\section*{Vibrational sidebands of a resonant level}

A dot level with spin \(\sigma\) couples to one vibrational mode through its total charge \(n=n_\uparrow+n_\downarrow\). Its Hamiltonian is
\begin{equation}
H=\varepsilon n+U n_\uparrow n_\downarrow+\hbar\omega\,a^\dagger a+M(a+a^\dagger)n ,
\end{equation}
with \(M\) real and the zero-point energy dropped. Define
\begin{equation}
\lambda=\frac{M}{\hbar\omega},\qquad g=\lambda^2 .
\end{equation}
Work through the problems in order. At each pause, write down your prediction before you read on.

\subsection*{Problem 1: Remove the linear coupling}

Transform \(H\) with \(S=\lambda(a^\dagger-a)n\), and find the new level energy and the new charging energy.

\textbf{Pause and predict.} The mode is pushed by a force proportional to \(n\). Does the energy it gains grow as \(n\) or as \(n^2\)?

\textbf{Solution.} Since \([S,a]=-\lambda n\) and \([S,n]=0\), the commutator series stops after one step:
\begin{equation}
e^{S}ae^{-S}=a-\lambda n,\qquad e^{S}a^\dagger e^{-S}=a^\dagger-\lambda n .
\end{equation}
The mode energy and the coupling become
\begin{equation}
\hbar\omega(a^\dagger-\lambda n)(a-\lambda n)+M(a+a^\dagger-2\lambda n)n
=\hbar\omega\,a^\dagger a-g\hbar\omega\,n^2 ,
\end{equation}
because \(\hbar\omega\lambda=M\) cancels the linear terms. The gain grows as \(n^2\). With \(n_\sigma^2=n_\sigma\), one has \(n^2=n+2n_\uparrow n_\downarrow\), so
\begin{equation}
e^{S}He^{-S}=(\varepsilon-g\hbar\omega)n+(U-2g\hbar\omega)n_\uparrow n_\downarrow+\hbar\omega\,a^\dagger a .
\end{equation}
The coupling has moved into the dot operator. From \([S,d_\sigma]=-\lambda(a^\dagger-a)d_\sigma\) follows
\begin{equation}
e^{S}d_\sigma e^{-S}=d_\sigma\,e^{-\lambda(a^\dagger-a)} .
\end{equation}
In the transformed frame, every tunnelling operator therefore carries a displacement of the mode.

\subsection*{Problem 2: Weigh the displaced states}

One electron sits on the dot. Find the probability \(P_n\) that the undisplaced ground state \(|0\rangle\) is found in the \(n\)th displaced state \(|\tilde n\rangle\). From here on, \(n\) is this vibrational quantum number.

\textbf{Pause and predict.} The levels drop by \(g\hbar\omega\). What must the mean of \(n\) be if the mean energy in \(|0\rangle\) is to stay at \(\varepsilon\)?

\textbf{Solution.} Put \(b=a+\lambda\). The one-electron Hamiltonian is
\begin{equation}
H_1=\varepsilon-g\hbar\omega+\hbar\omega\,b^\dagger b,\qquad
\varepsilon_n=\varepsilon-g\hbar\omega+n\hbar\omega .
\end{equation}
Since \(a|0\rangle=0\), we have \(b|0\rangle=\lambda|0\rangle\). Projection on \(\langle\tilde n|\) gives the recursion
\begin{equation}
\sqrt{n+1}\,\langle\widetilde{n+1}|0\rangle=\lambda\langle\tilde n|0\rangle .
\end{equation}
Iterating it and normalising the probabilities yields
\begin{equation}
P_n=|\langle\tilde n|0\rangle|^2=e^{-g}\frac{g^n}{n!},\qquad \sum_n nP_n=g .
\end{equation}
Hence \(\sum_nP_n\varepsilon_n=\varepsilon\), which answers the prediction: the mean of \(n\) is \(g\).

\subsection*{Problem 3: Open the dot to the leads}

Couple the dot to single-channel leads \(L\) and \(R\) with amplitudes \(V_{\alpha k}\). One electron of fixed spin arrives from the left with energy \(E\), the leads are otherwise empty, and the mode starts in \(|0\rangle\). The widths
\begin{equation}
\Gamma_\alpha=2\pi\sum_k|V_{\alpha k}|^2\delta(E-\epsilon_{\alpha k}),\qquad \Gamma=\Gamma_L+\Gamma_R
\end{equation}
are constant over bands of unbounded extent. Find the probability \(T_m(E)\) of leaving to the right with \(m\) quanta left behind.

\textbf{Pause and predict.} Does the lead self-energy depend on the number of quanta present while the electron is in the lead?

\textbf{Solution.} With \(m\) quanta present, the electron in the lead has energy \(E-m\hbar\omega\). The self-energy is
\begin{equation}
\sum_{\alpha k}\frac{|V_{\alpha k}|^2}{E-m\hbar\omega-\epsilon_{\alpha k}+i0^+}=-\frac{i\Gamma}{2},
\end{equation}
where the real part vanishes as a symmetric band cutoff goes to infinity. The result does not depend on \(m\), so the dot resolvent is
\begin{equation}
G(E)=\left[E-H_1+\frac{i\Gamma}{2}\right]^{-1}.
\end{equation}
The transition amplitude from \(k\) to \(k'\) is \(V_{Rk'}\langle m|G|0\rangle V_{Lk}^*\). Summing its rate over final states gives
\begin{equation}
\frac{2\pi}{\hbar}|V_{Lk}|^2|\langle m|G|0\rangle|^2\sum_{k'}|V_{Rk'}|^2\delta(E-m\hbar\omega-\epsilon_{Rk'})
=\frac{\Gamma_R}{\hbar}|V_{Lk}|^2|\langle m|G|0\rangle|^2 .
\end{equation}
Add these one-electron rates over the incident states in a window \(dE\), for which \(\sum_k|V_{Lk}|^2=\Gamma_L\,dE/2\pi\). Dividing by the arrival rate \(dE/h\) of that window leaves
\begin{equation}
T_m(E)=\Gamma_L\Gamma_R\,|\langle m|G(E)|0\rangle|^2 .
\end{equation}

\subsection*{Problem 4: Sum over the final vibrations}

Find the total transmission \(T=\sum_mT_m\), its area and its first moment.

\textbf{Pause and predict.} Different \(m\) are distinguishable outcomes. Will interference between different displaced levels \(\tilde n\) survive the sum?

\textbf{Solution.} Completeness of the states \(|m\rangle\) turns the sum into \(\langle0|G^\dagger G|0\rangle\). Both \(G\) and \(G^\dagger\) are diagonal in the displaced states, so the cross terms drop out:
\begin{equation}
T(E)=\Gamma_L\Gamma_R\sum_{n=0}^{\infty}
\frac{e^{-g}g^n/n!}{(E-\varepsilon+g\hbar\omega-n\hbar\omega)^2+\Gamma^2/4} .
\end{equation}
The elastic part \(m=0\) keeps them:
\begin{equation}
T_0(E)=\Gamma_L\Gamma_R\left|\sum_{n=0}^{\infty}\frac{P_n}{E-\varepsilon_n+i\Gamma/2}\right|^2 .
\end{equation}
Each Lorentzian in \(T\) integrates to \(2\pi/\Gamma\), and the weights sum to one. The area is
\begin{equation}
\int_{-\infty}^{\infty}T(E)\,dE=\frac{2\pi\Gamma_L\Gamma_R}{\Gamma},
\end{equation}
which does not contain \(g\).

\textbf{Pause and predict.} A Lorentzian times \(E\) falls off as \(1/E\). How must the first moment be defined?

Take it as the limit of a symmetric cutoff \(\Lambda\). With \(\gamma=\Gamma/2\), the \(n\)th term is
\begin{equation}
\int_{-\Lambda}^{\Lambda}\frac{E\,dE}{(E-\varepsilon_n)^2+\gamma^2}
=\frac12\ln\frac{(\Lambda-\varepsilon_n)^2+\gamma^2}{(\Lambda+\varepsilon_n)^2+\gamma^2}
+\frac{\varepsilon_n}{\gamma}\left[\arctan\frac{\Lambda-\varepsilon_n}{\gamma}+\arctan\frac{\Lambda+\varepsilon_n}{\gamma}\right].
\end{equation}
As \(\Lambda\to\infty\) the logarithm vanishes and the rest tends to \(2\pi\varepsilon_n/\Gamma\). For every \(\Lambda\) the logarithmic term is at most \(\frac12\ln(2+8\varepsilon_n^2/\gamma^2)\) in magnitude, and the other term at most \(\pi|\varepsilon_n|/\gamma\). Both bounds are summable with the weights \(P_n\), so limit and sum may be exchanged:
\begin{equation}
\frac{\displaystyle\lim_{\Lambda\to\infty}\int_{-\Lambda}^{\Lambda}E\,T(E)\,dE}{\displaystyle\int_{-\infty}^{\infty}T(E)\,dE}
=\sum_nP_n\varepsilon_n=\varepsilon .
\end{equation}
The \(n=0\) line lies below \(\varepsilon\) by \(g\hbar\omega\), and the sidebands restore the centroid.

\subsection*{Problem 5: A model InAs dot}

Let the mode of a model dot have the LO wave number of bulk InAs, 238.5 cm\(^{-1}\) (compiled value, room temperature, arXiv:1704.04770). The remaining parameters are assumed: \(g=\)~0.03, \(\varepsilon=\)~5~meV, \(U=\)~20~meV, \(\Gamma_L=\)~1~meV and \(\Gamma_R=\)~0.5~meV. The premises of Problem 3 hold. Find the shifted energies, the first three lines and the elastic share at the first sideband.

\textbf{Pause and predict.} At \(E=\varepsilon_1\), does the electron mostly keep its energy or mostly leave a phonon behind?

\textbf{Solution.} The phonon energy is \(\hbar\omega=\)~29.6~meV, and the coupling is \(M=\sqrt g\,\hbar\omega=\)~5.12~meV. The polaron shift \(g\hbar\omega=\)~0.887~meV puts the \(n=0\) line at 4.11~meV. The charging energy becomes 18.2~meV; it does not enter the one-electron transmission.

Set \(y=(E-\varepsilon_0)/\hbar\omega\), so that line \(n\) lies at \(y=n\). With the sum carried to \(n=12\), the total transmission at the line centres is:

\begin{center}
\begin{tabular}{cccc}
\(n\) & \(\varepsilon_n\) (meV) & \(P_n\) & \(T(\varepsilon_n)\)\\
\hline
0 & 4.11 & 0.97045 & 0.86263\\
1 & 33.7 & 0.02911 & 0.02643\\
2 & 63.3 & 0.00044 & 0.00054
\end{tabular}
\end{center}

The area under all lines is 2.09~meV.

At the first sideband the elastic formula gives \(T_0(\varepsilon_1)=\)~0.00132, which is 5.01\,\% of the total there. The remaining 95.0\,\% leaves at least one phonon in the dot. In this model the first sideband is therefore mainly an emission line: an electron enters near \(\varepsilon_1\), and in the one-phonon channel it leaves with its energy lowered by \(\hbar\omega\), near \(\varepsilon_0\).

Around the first sideband the total transmission has a single peak at \(\varepsilon_1\), whereas the elastic part stays far below that peak and has a dip just below \(\varepsilon_1\) and a small maximum just above it. This lopsided shape comes from the cross terms between displaced levels, which \(T_0\) keeps and \(T\) loses. Both are plotted against \(E\) on a logarithmic scale, with \(g=\)~0.03, \(\varepsilon=\)~5~meV, \(\hbar\omega=\)~29.6~meV, \(\Gamma_L=\)~1~meV and \(\Gamma_R=\)~0.5~meV held fixed.

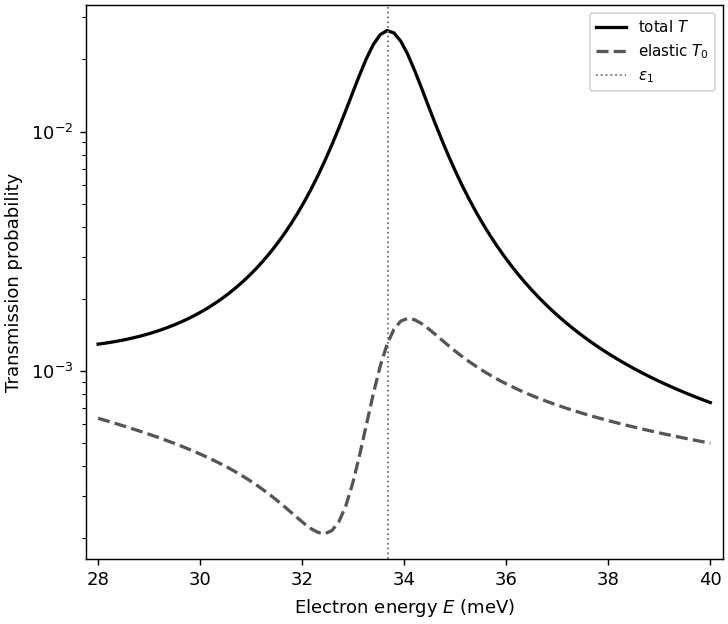

